\section*{Single-path and bifurcating conical intersections: the astroid condition}

At a conical intersection two adiabatic potential energy surfaces touch. The energy of the lower sheet changes linearly with the distance from the point of contact, with a slope that depends on the direction. We call the intersection \emph{bifurcating} if this slope has two local minima as the direction goes once around the branching plane (defined in Step 1), and \emph{single-path} if it has one. This page derives the condition that separates the two cases, shows that the boundary is the evolute of an ellipse, and applies the result to an $E\otimes(b_1+b_2)$ Jahn--Teller cone.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Two electronic states are degenerate, with energy $E_0$, at a reference geometry, and near it they are separated from all other states. Their Hamiltonian at fixed nuclei, nuclear repulsion included, is a real symmetric $2\times2$ matrix $H$ in an orthonormal basis. Its elements are twice continuously differentiable in the nuclear coordinates, and its eigenvalues $E_\pm$ are the adiabatic energies.
\item Displacements from the reference geometry are measured in the mass-scaled coordinates $q_i=\sqrt{M_i/M_0}\,X_i$. Here $X_i$ is a Cartesian displacement, $M_i$ the mass of the nucleus concerned and $M_0$ a fixed reference mass. Lengths, angles and gradients refer to the Euclidean metric in $\mathbf q$.
\item The gradients of $H_{11}-H_{22}$ and of $H_{12}$ at the reference geometry are linearly independent.
\end{enumerate}

For real $z$ of either sign, $z^{2/3}$ means $(z^2)^{1/3}$. A prime denotes a derivative with respect to the polar angle $\theta$ introduced in Step 2.

\subsection*{Step 1: the Hamiltonian in the branching plane}

At $\mathbf q=0$ the matrix $H$ is $E_0$ times the unit matrix. We define three vectors by the gradients at that point,
\begin{equation}
\mathbf s=\tfrac12\nabla(H_{11}+H_{22}),\qquad
\mathbf g=\tfrac12\nabla(H_{11}-H_{22}),\qquad
\mathbf h=\nabla H_{12}.
\end{equation}
Taylor's theorem then gives
\begin{equation}\label{eq:linear}
H=(E_0+\mathbf s\cdot\mathbf q)\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}\mathbf g\cdot\mathbf q&\mathbf h\cdot\mathbf q\\ \mathbf h\cdot\mathbf q&-\mathbf g\cdot\mathbf q\end{pmatrix}+O(q^2).
\end{equation}
By premise 3, $\mathbf g$ and $\mathbf h$ span a plane, the \emph{branching plane}.

We are free to replace the electronic basis by $\cos\beta\,|1\rangle+\sin\beta\,|2\rangle$ and $-\sin\beta\,|1\rangle+\cos\beta\,|2\rangle$ with a constant angle $\beta$. The trace, and with it $\mathbf s$, is unchanged, while the other two vectors become
\begin{equation}
\tilde{\mathbf g}=\mathbf g\cos2\beta+\mathbf h\sin2\beta,\qquad
\tilde{\mathbf h}=-\mathbf g\sin2\beta+\mathbf h\cos2\beta .
\end{equation}
They span the same plane, and their scalar product is
\begin{equation}
\tilde{\mathbf g}\cdot\tilde{\mathbf h}=\mathbf g\cdot\mathbf h\,\cos4\beta-\tfrac12\left(|\mathbf g|^2-|\mathbf h|^2\right)\sin4\beta .
\end{equation}
This takes opposite values at $\beta=0$ and $\beta=\pi/4$, so it vanishes somewhere in that interval. A further rotation by $\pi/4$ exchanges the lengths of the two vectors and keeps them orthogonal. We may therefore drop the tildes and take $\mathbf g\perp\mathbf h$, with lengths $g\ge h>0$. We write
\begin{equation}
D=g^2-h^2\ge0 .
\end{equation}
Let $x$ and $y$ be the coordinates along $\mathbf g$ and $\mathbf h$. From here on $\mathbf s=(s_x,s_y)$ stands for the projection of the mean gradient on the branching plane and is called the \emph{tilt}. The quantities $g$, $h$, $s_x$ and $s_y$ all have the dimension of energy per length.

\subsection*{Step 2: the radial slope}

By Weyl's inequality, the remainder in Eq.~\eqref{eq:linear} shifts each eigenvalue by no more than its norm. In the branching plane, with $x=r\cos\theta$ and $y=r\sin\theta$, the eigenvalues are thus
\begin{equation}
E_\pm=E_0+s_xx+s_yy\pm\sqrt{g^2x^2+h^2y^2}+O(r^2).
\end{equation}
The radial slope of the lower sheet is the limit of $(E_--E_0)/r$ as $r\to0$:
\begin{equation}\label{eq:slope}
f(\theta)=s_x\cos\theta+s_y\sin\theta-w(\theta),\qquad
w(\theta)=\sqrt{g^2\cos^2\theta+h^2\sin^2\theta}.
\end{equation}
Since $w\ge h>0$, the function $f$ is smooth and periodic. Differentiating $w^2$ gives $ww'=-D\sin\theta\cos\theta$, and so
\begin{equation}\label{eq:fprime}
f'(\theta)=-s_x\sin\theta+s_y\cos\theta+\frac{D\sin\theta\cos\theta}{w}.
\end{equation}
Our task is to count the points at which $f'$ passes from negative to positive values.

Reversing the sign of $s_x$ is equivalent to replacing $\theta$ by $\pi-\theta$ in $f$, and reversing the sign of $s_y$ is equivalent to replacing $\theta$ by $-\theta$. Neither operation changes the number of minima. In Steps 3 and 4 we therefore take $s_x\ge0$ and $s_y\ge0$.

To remove the square root from the counting problem we introduce a second angle $\varphi$ by
\begin{equation}\label{eq:phi}
\cos\varphi=\frac{g\cos\theta}{w},\qquad \sin\varphi=\frac{h\sin\theta}{w}.
\end{equation}
The squares of these two expressions add up to one by the definition of $w$. Differentiating $\tan\varphi=(h/g)\tan\theta$ gives
\begin{equation}\label{eq:dphi}
\frac{d\varphi}{d\theta}=\frac{gh}{w^2}>0 .
\end{equation}
The map from $\theta$ to $\varphi$ is thus smooth and increasing, and it takes each quadrant onto itself.

\subsection*{Step 3: counting the minima for a tilt off the axes}

Let $D>0$, $s_x>0$ and $s_y>0$. On the coordinate axes Eq.~\eqref{eq:fprime} gives $f'=\pm s_x$ or $f'=\pm s_y$, so no stationary point lies there. Off the axes we factor out $\sin\theta\cos\theta/w$ and use $w/\cos\theta=g/\cos\varphi$ and $w/\sin\theta=h/\sin\varphi$. With the abbreviations $a=gs_x$ and $b=hs_y$,
\begin{equation}\label{eq:factor}
f'=\frac{\sin\theta\cos\theta}{w}\,\bigl[D-G(\varphi)\bigr],\qquad
G(\varphi)=\frac{a}{\cos\varphi}-\frac{b}{\sin\varphi}.
\end{equation}
The stationary directions are the solutions of $G(\varphi)=D$. The derivative of $G$ is
\begin{equation}\label{eq:dG}
\frac{dG}{d\varphi}=\frac{a\sin^3\varphi+b\cos^3\varphi}{\sin^2\varphi\cos^2\varphi}.
\end{equation}
At a stationary point the bracket in Eq.~\eqref{eq:factor} vanishes, so the product rule and Eq.~\eqref{eq:dphi} give there
\begin{equation}\label{eq:kind}
f''=-\frac{gh\sin\theta\cos\theta}{w^3}\,\frac{dG}{d\varphi}.
\end{equation}
We now take the four quadrants in turn.

\begin{itemize}
\item For $0<\varphi<\pi/2$, Eq.~\eqref{eq:dG} is positive and $G$ rises from $-\infty$ to $+\infty$. There is one solution. Since $\sin\theta\cos\theta>0$, Eq.~\eqref{eq:kind} makes it a maximum of $f$.
\item For $\pi/2<\varphi<\pi$, both terms of $G$ are negative. As $D>0$, there is no solution.
\item For $\pi<\varphi<3\pi/2$, Eq.~\eqref{eq:dG} is negative and $G$ falls from $+\infty$ to $-\infty$. There is one solution. Since $\sin\theta\cos\theta>0$, it is a minimum of $f$.
\item For $3\pi/2<\varphi<2\pi$, we have $G=a/|\cos\varphi|+b/|\sin\varphi|$, which tends to $+\infty$ at both ends. The number of solutions depends on how low $G$ reaches in between.
\end{itemize}

In the fourth quadrant the numerator of Eq.~\eqref{eq:dG} increases monotonically from $-a$ to $b$. It therefore has a single zero, at $\tan^3\varphi=-b/a$, where $G$ takes its least value in the quadrant. At that point
\begin{equation}
|\cos\varphi|=\frac{a^{1/3}}{\sqrt{a^{2/3}+b^{2/3}}},\qquad
|\sin\varphi|=\frac{b^{1/3}}{\sqrt{a^{2/3}+b^{2/3}}},
\end{equation}
and substitution gives
\begin{equation}\label{eq:Gmin}
G_{\min}=\left(a^{2/3}+b^{2/3}\right)^{3/2}.
\end{equation}

If $G_{\min}<D$, the quadrant holds two solutions. Here $\sin\theta\cos\theta<0$, so by Eq.~\eqref{eq:kind} the one on the falling branch of $G$ is a maximum of $f$ and the one on the rising branch is a minimum. Together with the minimum in the third quadrant, this makes two minima. If $G_{\min}>D$, the fourth quadrant holds no solution. If $G_{\min}=D$, the bracket in Eq.~\eqref{eq:factor} touches zero without changing sign, which gives $f$ a horizontal point of inflection. In these last two cases $f$ has one minimum.

\subsection*{Step 4: tilt along an axis, and the circular cone}

Let $D>0$ and $s_y=0$. Equations~\eqref{eq:fprime} and \eqref{eq:phi} give
\begin{equation}\label{eq:xaxis}
f'=\frac{\sin\theta}{g}\,\left(D\cos\varphi-gs_x\right).
\end{equation}
For $gs_x<D$, which includes zero tilt, $f'$ has four simple zeros: minima at $\theta=0$ and $\theta=\pi$, and two maxima at $\cos\varphi=gs_x/D$. For $gs_x\ge D$ the bracket is nowhere positive, and $f$ has one minimum, at $\theta=\pi$.

Let $D>0$ and $s_x=0$. In the same way,
\begin{equation}
f'=\frac{\cos\theta}{h}\,\left(D\sin\varphi+hs_y\right).
\end{equation}
For $hs_y<D$ there are maxima at $\theta=\pi/2$ and $\theta=3\pi/2$, and two minima at $\sin\varphi=-hs_y/D$. For $hs_y\ge D$ the bracket is nowhere negative, and $f$ has one minimum, at $\theta=3\pi/2$. On both axes the condition for two minima is therefore $a^{2/3}+b^{2/3}<D^{2/3}$, as in Step 3.

Finally let $D=0$. Then $w=g$ is constant and $f$ is a sinusoid plus a constant. It has one minimum if the tilt is nonzero. If the tilt is zero, $f$ is constant and the cone belongs to neither class. In neither case are there two isolated minima, and in neither case does the inequality hold.

\subsection*{Step 5: the result}

Under premises 1 to 3, the radial slope of the lower sheet has two isolated angular minima if and only if
\begin{equation}\label{eq:astroid}
(gs_x)^{2/3}+(hs_y)^{2/3}<\left|g^2-h^2\right|^{2/3}.
\end{equation}
With the absolute value, the condition is unchanged when the labels of the two axes are exchanged.

For a dimensionless form we define the pitch $\delta$, the asymmetry $\Delta$, the relative tilt $\sigma\ge0$ and the tilt direction $\theta_s$ by
\begin{equation}
\delta=\sqrt{\frac{g^2+h^2}{2}},\qquad
\Delta=\frac{g^2-h^2}{g^2+h^2},\qquad
(s_x,s_y)=\delta\,\sigma\,(\cos\theta_s,\sin\theta_s).
\end{equation}
Then $g^2=\delta^2(1+\Delta)$ and $h^2=\delta^2(1-\Delta)$, so that
\begin{equation}
(gs_x)^2=\delta^4\sigma^2(1+\Delta)\cos^2\theta_s,\quad
(hs_y)^2=\delta^4\sigma^2(1-\Delta)\sin^2\theta_s,\quad
D^2=4\delta^4\Delta^2 .
\end{equation}
For $\Delta\ne0$ we divide Eq.~\eqref{eq:astroid} by its right-hand side. The pitch cancels, and the condition for bifurcation becomes
\begin{equation}\label{eq:B}
\mathcal B=\left(\frac{\sigma^2}{4\Delta^2}\right)^{1/3}
\left[\bigl((1+\Delta)\cos^2\theta_s\bigr)^{1/3}+\bigl((1-\Delta)\sin^2\theta_s\bigr)^{1/3}\right]<1 .
\end{equation}
For $\mathcal B\ge1$ the intersection is single-path.

\subsection*{Step 6: the boundary is the evolute of an ellipse}

In the plane of the tilt vector, consider the ellipse with semi-axes $g$ and $h$,
\begin{equation}
\mathbf p=(g\cos\varphi,\;h\sin\varphi),
\end{equation}
and the unit vectors $\mathbf n=(\cos\theta,\sin\theta)$ and $\mathbf t=(-\sin\theta,\cos\theta)$. Equations~\eqref{eq:phi} and \eqref{eq:dphi} give
\begin{equation}
\mathbf p\cdot\mathbf n=w,\qquad \mathbf p\cdot\mathbf t=w',\qquad
\mathbf p'=\rho\,\mathbf t,\qquad \rho=\frac{g^2h^2}{w^3}.
\end{equation}
Thus $\mathbf t$ is the tangent and $\mathbf n$ the outward normal of the ellipse at $\mathbf p$. The quantity $\rho$ is the arc length per turning angle of the normal, that is, the radius of curvature. Using $\mathbf n'=\mathbf t$ and $\mathbf t'=-\mathbf n$, we obtain
\begin{equation}\label{eq:geom}
f=(\mathbf s-\mathbf p)\cdot\mathbf n,\qquad
f'=(\mathbf s-\mathbf p)\cdot\mathbf t,\qquad
f''=-f-\rho .
\end{equation}
A direction is stationary when the point $\mathbf s$ lies on the normal line through $\mathbf p$, and then $\mathbf s=\mathbf p+f\mathbf n$. Stationary points merge where $f''$ vanishes as well, which requires $f=-\rho$. The tilt then coincides with the centre of curvature $\mathbf c=\mathbf p-\rho\,\mathbf n$. With $w^2-h^2=D\cos^2\theta$ and $w^2-g^2=-D\sin^2\theta$, its components are
\begin{equation}\label{eq:evolute}
c_x=\frac{g^2\cos\theta}{w^3}(w^2-h^2)=\frac{D}{g}\cos^3\varphi,\qquad
c_y=\frac{h^2\sin\theta}{w^3}(w^2-g^2)=-\frac{D}{h}\sin^3\varphi .
\end{equation}
The locus of the centres of curvature is by definition the evolute. It satisfies $(gc_x)^{2/3}+(hc_y)^{2/3}=D^{2/3}$, which is an astroid in the variables $gc_x$ and $hc_y$. The left-hand side of Eq.~\eqref{eq:astroid} increases along every ray from the origin. The intersection is therefore bifurcating when the tilt lies inside the evolute of the $g,h$ ellipse.

\subsection*{Two consequences}

\paragraph{Each minimum is a descent path.} At a minimum $f''\ge0$, so Eq.~\eqref{eq:geom} gives $f\le-\rho<0$. Every angular minimum is thus a downhill direction, whatever the tilt. In the linear model $E_-=E_0+rf(\theta)$ the gradient is $f\mathbf n+f'\mathbf t$, and a steepest-descent path with parameter $\tau$ obeys
\begin{equation}
\frac{dr}{d\tau}=-f,\qquad r\,\frac{d\theta}{d\tau}=-f' .
\end{equation}
The ray along a minimum is a straight path leading away from the apex, and neighbouring paths turn towards its direction. A bifurcating intersection has two such rays and a single-path intersection has one.

\paragraph{Bounds on the critical tilt.} For $D>0$, Eq.~\eqref{eq:B} can be written as $\mathcal B=(|\mathbf s|/s_c)^{2/3}$, where
\begin{equation}\label{eq:sc}
s_c(\theta_s)=\frac{D}{\left[(g\cos\theta_s)^{2/3}+(h\sin\theta_s)^{2/3}\right]^{3/2}}
\end{equation}
is the distance from the origin to the evolute in the direction $\theta_s$. With $u=\cos^2\varphi$, Eq.~\eqref{eq:evolute} gives
\begin{equation}
|\mathbf c|^2=D^2\left[\frac{u^3}{g^2}+\frac{(1-u)^3}{h^2}\right].
\end{equation}
This is convex for $0\le u\le1$. Its derivative vanishes at $u=g/(g+h)$, where $|\mathbf c|=D/(g+h)=g-h$ and $c_y^2/c_x^2=h/g$. Its greatest value lies at the end point $u=0$. Hence
\begin{equation}\label{eq:bounds}
g-h\le s_c\le\frac{g^2-h^2}{h},
\end{equation}
and the lower bound is reached at $\tan^2\theta_s=h/g$.

\subsection*{Numerical illustration: an $E\otimes(b_1+b_2)$ cone with zero tilt}

Take a model ring of the cyclobutadiene type: four equal masses $M_0$ at the corners of a square (point group $D_{4h}$), in a doubly degenerate electronic state of $E$ symmetry. Let $x$ be the rectangular distortion, which we label $b_1$, and $y$ the rhombic distortion, which we label $b_2$.

The fourfold rotation takes $(x,y)$ to $(-x,-y)$ and leaves the trace of $H$ unchanged. The trace therefore has no term linear in $x$ or $y$, and $s_x=s_y=0$. The reflection in a plane through the midpoints of opposite edges takes $(x,y)$ to $(x,-y)$. We choose $|1\rangle$ even and $|2\rangle$ odd under it, which makes the diagonal elements of $H$ even in $y$ and the off-diagonal element odd. The rotation sends $|1\rangle$ to $|2\rangle$ and $|2\rangle$ to $-|1\rangle$, reversing both $H_{11}-H_{22}$ and $H_{12}$, so it allows both remaining linear terms. To first order,
\begin{equation}
H=\begin{pmatrix}E_0+gx&hy\\ hy&E_0-gx\end{pmatrix}.
\end{equation}

We assume the model couplings $g=3$~eV/\AA{} and $h=2$~eV/\AA. They give $\delta=2.55$~eV/\AA{} and $\Delta=0.385$. Since $\sigma=0$ and $\Delta\ne0$, we have $\mathcal B=0$: the tilt sits at the centre of the evolute, and the cone is bifurcating. Equation~\eqref{eq:xaxis} places the four stationary directions on the axes, and Eqs.~\eqref{eq:slope} and \eqref{eq:geom} give the slopes and their second derivatives, with $\theta$ in radians:

\begin{center}
\begin{tabular}{lllll}
Distortion & $\theta$ & $f$ (eV/\AA) & $f''$ (eV/\AA) & Type\\
\hline
rectangular & $0,\ \pi$ & $-g=-3$ & $D/g=1.67$ & minima\\
rhombic & $\pi/2,\ 3\pi/2$ & $-h=-2$ & $-D/h=-2.50$ & maxima
\end{tabular}
\end{center}

The two descent paths lead towards the two rectangles that are related by the fourfold rotation. On a circle of radius $r=0.05$~\AA, the linear model puts them $gr=150$~meV below the apex, separated by rhombic ridges that lie $(g-h)r=50$~meV above them.

Equation~\eqref{eq:sc} measures how far this cone is from the single-path class at fixed $g$ and $h$. The evolute has its cusps at a tilt of 1.67~eV/\AA{} along the rectangular coordinate and 2.50~eV/\AA{} along the rhombic one. By Eq.~\eqref{eq:bounds} it comes closest to the origin at $\theta_s=39.2^\circ$ and the mirror images of this direction, where $s_c=g-h=1$~eV/\AA, or $\sigma=0.392$. The model cone therefore keeps both of its descent paths under any added tilt smaller than 1~eV/\AA, whatever its direction.

The radial slope $f(\theta)$ of Eq.~\eqref{eq:slope} is plotted over one full turn for $g=3$~eV/\AA{} and $h=2$~eV/\AA, with added tilts $|\mathbf s|=0$, $s_c/2$, $s_c$ and $2s_c$ in the direction $\theta_s=39.2^\circ$, where $s_c=1$~eV/\AA. As the tilt grows, one of the two equal minima deepens, while the other becomes shallower and, at $|\mathbf s|=s_c$, merges with a maximum into a horizontal point of inflection at $\theta=309.2^\circ$. At larger tilt a single minimum, and so a single descent path, remains.

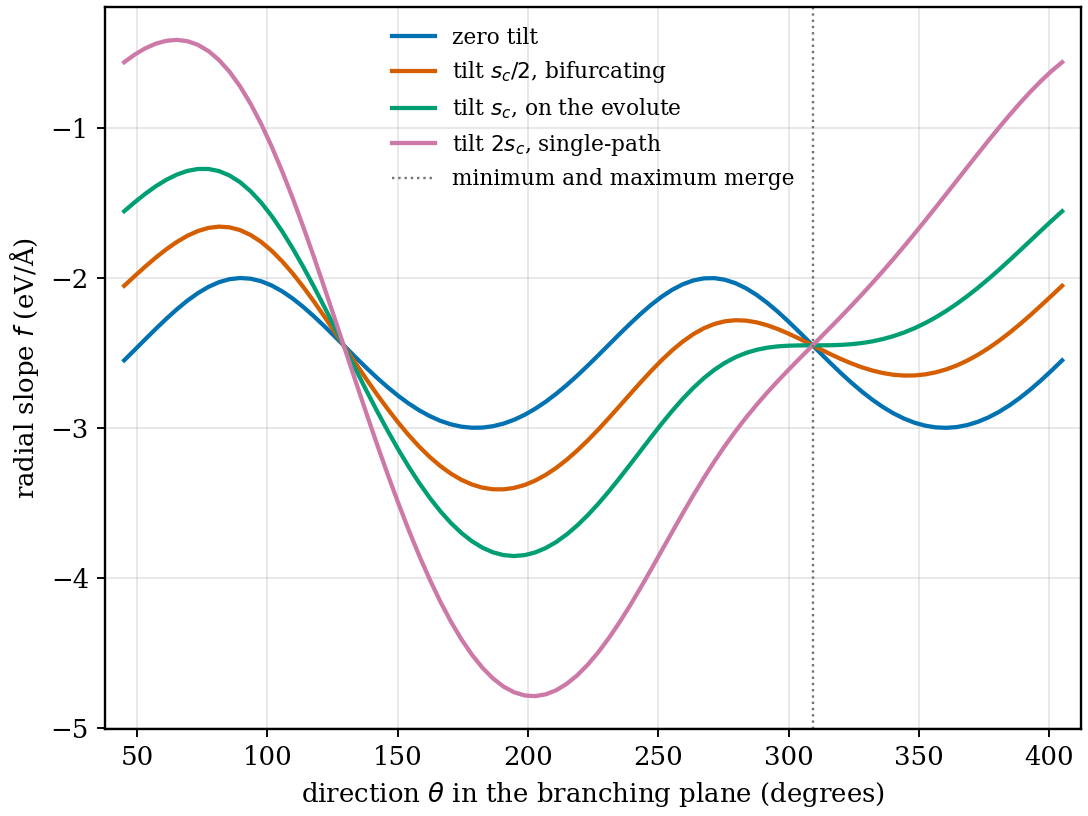

